Boron at a parabolically growing oxide: two routes to the surface concentration

SETUP AND CLAIM

I consider a planar silicon wafer, uniformly doped with boron to a concentration C_B and oxidised in dry O₂ at 1100 °C. My conventions are these.

- The oxide thickness is x(t) = √(Bt), with x = 0 at t = 0. B is the parabolic rate constant, and x′ means dx/dt.
- Growing a thickness x of oxide consumes a thickness αx of silicon.
- The depth y is measured into the silicon from its original surface and is fixed to the lattice. The interface lies at s(t) = αx(t).
- C(y,t) is the dopant concentration in the silicon, D its constant diffusivity, and C_s(t) = C(s,t).
- The segregation coefficient is m = C_s/C_ox, silicon over oxide, with both volume concentrations taken at the interface.
- Dopant does not move in the oxide, so none escapes through it.

The claim is

C_s/C_B = 1/[1 + (1/m − α)J], J = √(πB/4D) exp(η²) erfc(η), η = α√(B/4D),

where erfc(η) = (2/√π) ∫_η^∞ exp(−v²) dv. The ratio does not depend on time, and C_s exceeds C_B if and only if m > 1/α.

THE INTERFACE CONDITION

During dt, each unit area of new oxide takes up (C_s/m)x′dt of dopant. The silicon consumed in the same interval releases αC_s x′dt. Diffusion towards the interface must supply the difference. The flux in the −y direction is D ∂C/∂y, hence

D ∂C/∂y = (1/m − α) x′ C_s at y = s. (1)

In the silicon, ∂C/∂t = D ∂²C/∂y².

WHY THERE IS AT MOST ONE SOLUTION

Write u = C − C_B. I admit bounded solutions that are smooth up to the interface for t > 0, with u integrable over the silicon, with u and ∂u/∂y vanishing as y → ∞, and with ∫|u|dy → 0 as t → 0.

Let w be the difference of two such solutions, and w_s its value at the interface. It satisfies the diffusion equation and (1), with w in place of C. For ε > 0 I take the convex function j(w) = √(w² + ε²) − ε. Differentiating over the moving domain and integrating by parts gives

d/dt ∫_s^∞ j(w) dy = −αx′ j(w_s) − j′(w_s) D ∂w/∂y|_s − D ∫_s^∞ j″(w)(∂w/∂y)² dy
≤ −x′ [α j(w_s) + (1/m − α) w_s j′(w_s)].

I integrate from t₀ to t and let ε → 0. The bracket tends to |w_s|/m, which is not negative. So ∫|w|dy at t is no larger than at t₀. Letting t₀ → 0 makes it zero, and the two solutions coincide.

ROUTE 1: FIND THE PROFILE

I try C = F(ξ) with ξ = y/(2√(Dt)). Then

∂C/∂t = −ξF′/(2t), D ∂²C/∂y² = F″/(4t),

and the diffusion equation becomes F″ + 2ξF′ = 0. One integration gives F′ proportional to exp(−ξ²). A second, with F → C_B as ξ → ∞, gives

C = C_B + A erfc(ξ).

The limit ξ → ∞ covers both large depth at fixed t and t → 0 at fixed y > 0, so one condition meets both requirements.

At the interface,

ξ = α√(Bt)/(2√(Dt)) = α√(B/4D) = η.

This is a constant, so the surface concentration is constant too:

C_s = C_B + A erfc(η). (2)

For the gradient I use d erfc(ξ)/dξ = −(2/√π) exp(−ξ²), which gives

∂C/∂y at s = −A exp(−η²)/√(πDt).

The growth rate is x′ = ½√(B/t). Condition (1) therefore reads

−A √(D/(πt)) exp(−η²) = ½(1/m − α) √(B/t) C_s.

The factor 1/√t cancels, leaving

A = −(1/m − α) √(πB/4D) exp(η²) C_s.

Substituting this into (2) and collecting C_s gives

C_s [1 + (1/m − α)J] = C_B.

Before dividing I check that the bracket is positive. From the definitions, αJ = √π η exp(η²) erfc(η). In the integral for erfc(η), v/η > 1 for every v > η, so

erfc(η) < (2/√π) ∫_η^∞ (v/η) exp(−v²) dv = exp(−η²)/(√π η).

Hence αJ < 1, and the bracket, written as (1 − αJ) + J/m, is positive. Division gives the claimed ratio. Since J > 0, the ratio exceeds 1 exactly when 1/m < α, that is, when m > 1/α.

The profile found is bounded. Its excess over C_B, integrated over depth, is proportional to √t and vanishes as t → 0. It therefore belongs to the admitted class and is the solution.

ROUTE 2: WEIGH THE DOPANT, WITHOUT THE PROFILE

Here I start from the existence of a solution in the admitted class and extract C_s from an integral balance.

Step 1: C_s is constant. For any λ > 0, consider C(λy, λ²t). It satisfies the same diffusion equation. Since s(λ²t) = λs(t), its interface is in the right place. Its gradient at the interface gains a factor λ, and λx′(λ²t) = x′(t), so (1) holds as well. The initial concentration is still C_B. By uniqueness this is the same solution, so C_s(λ²t) = C_s(t) for every λ, and C_s does not depend on time.

Step 2: a weighted balance. For k > 0 I choose the weight

φ(y,t) = exp(−ky − Dk²t),

which satisfies ∂φ/∂t = −D ∂²φ/∂y². With φ_s and u_s for values at the interface, differentiation over the moving domain gives

d/dt ∫_s^∞ φu dy = −αx′φ_s u_s + ∫_s^∞ D(φ ∂²u/∂y² − u ∂²φ/∂y²) dy.

The last integrand is the y-derivative of D(φ ∂u/∂y − u ∂φ/∂y). This expression vanishes at large y, and at the interface ∂φ/∂y = −kφ. So

d/dt ∫_s^∞ φu dy = −φ_s [(αx′ + Dk)u_s + D ∂u/∂y|_s]. (3)

Step 3: integrate over all time. The weighted integral on the left vanishes as t → 0, because φ ≤ 1 and ∫|u|dy → 0. It vanishes as t → ∞, because u is bounded and φ carries the factor exp(−Dk²t). Using (1) for the gradient and u_s = C_s − C_B, I obtain

(C_s − C_B) ∫_0^∞ φ_s(αx′ + Dk) dt + (1/m − α)C_s ∫_0^∞ φ_s x′ dt = 0. (4)

Along the interface φ_s = exp(−kαx − Dk²t), so dφ_s/dt = −k(αx′ + Dk)φ_s. As φ_s falls from 1 to 0, the first integral equals 1/k.

For the second integral I put t = x²/B and then z = kx:

∫_0^∞ φ_s x′ dt = (1/k) ∫_0^∞ exp(−αz − Dz²/B) dz.

To complete the square I set v = √(D/B) z + η. Then αz + Dz²/B = v² − η², and the z-integral becomes

√(B/D) exp(η²) ∫_η^∞ exp(−v²) dv = √(πB/4D) exp(η²) erfc(η) = J.

Both terms of (4) carry the same factor 1/k. Removing it leaves

C_s − C_B + (1/m − α)C_s J = 0,

which is the claimed relation once the bracket is known to be nonzero.

Step 4: the sign. The same substitution in the first integral of (4) gives

∫_0^∞ (α + 2Dz/B) exp(−αz − Dz²/B) dz = 1.

Adding (1/m − α)J, with J in its integral form, I get

1 + (1/m − α)J = ∫_0^∞ (1/m + 2Dz/B) exp(−αz − Dz²/B) dz.

The integrand is positive, so the division is allowed for every positive m. The integral is less than 1 exactly when 1/m < α. Pile-up again requires m > 1/α, and that is sufficient.

NUMBERS FOR THE BORON MODEL

The exercise fixes m = 0.3. For the rest I use a model with assumed parameters: α = 0.44, B = 8 × 10⁻¹⁴ cm²/s and D = 1.5 × 10⁻¹³ cm²/s. The temperature enters through these parameters alone. They give

√(B/4D) = 0.365
η = 0.161
J = 0.545
1/m − α = 2.89
C_s/C_B = 0.388
C_ox/C_B = 1.29

The threshold for pile-up is 1/α = 2.27. The boron value of m lies below it, so the silicon surface is depleted, while the oxide holds a higher concentration than the original wafer.

I can check this against total dopant, which is an integrated account and does not use the gradient. Since C_s is constant, so is C_ox, and the oxide contains xC_ox per unit area. In units of xC_B this is 1.29. The consumed silicon supplied α = 0.44. The remaining silicon supplied

(1/x) ∫_s^∞ (1 − C/C_B) dy = (1 − C_s/C_B) ∫_η^∞ erfc(v) dv / [√(B/4D) erfc(η)] = 0.854.

The two supplies add up to the oxide content.

To see the other sign, I keep α, B and D and replace m by an assumed 10, which lies above the threshold. The ratio becomes C_s/C_B = 1.23, a pile-up.

Slower and faster diffusion are compared with the model's D = 1.5 × 10⁻¹³ cm²/s by plotting C_s/C_B against m for a diffusivity ten times smaller, the model value and one ten times larger, with α = 0.44 and B = 8 × 10⁻¹⁴ cm²/s held fixed. All three curves cross C_s = C_B at the same threshold, m = 1/α. The smaller D is, the stronger the depletion below the threshold and the pile-up above it.

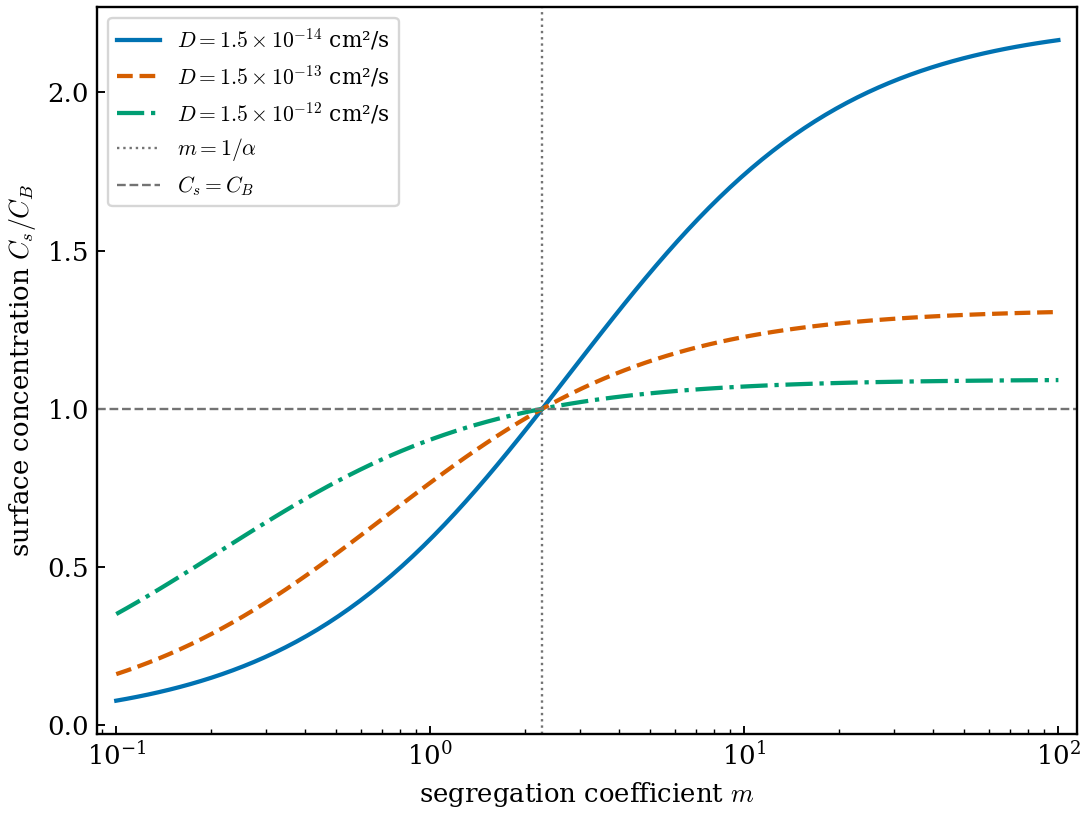

WHAT EACH ROUTE ASSUMES

Both routes share the physical premises: one-dimensional diffusion with constant D, a uniform starting concentration, x² = Bt from the first instant, constant α and m, segregation equilibrium at the moving interface, and an oxide in which dopant is immobile. Both also use (1) and the uniqueness argument.

Route 1 additionally tries a profile that depends on y/√t alone. This needs no prior justification, because the profile is then shown to satisfy every condition, and uniqueness makes it the solution. The trial works because the interface sits at a fixed ξ, which follows from parabolic growth. The route proves existence and yields the whole concentration profile.

Route 2 assumes that a solution exists in the admitted class. Uniqueness and scaling then make C_s constant, which allows it to leave the time integrals in (4). Parabolic growth enters through that scaling and through t = x²/B. Constant D enters through the weight φ. The route yields C_s without a profile, and it expresses the denominator as an integral of a positive function.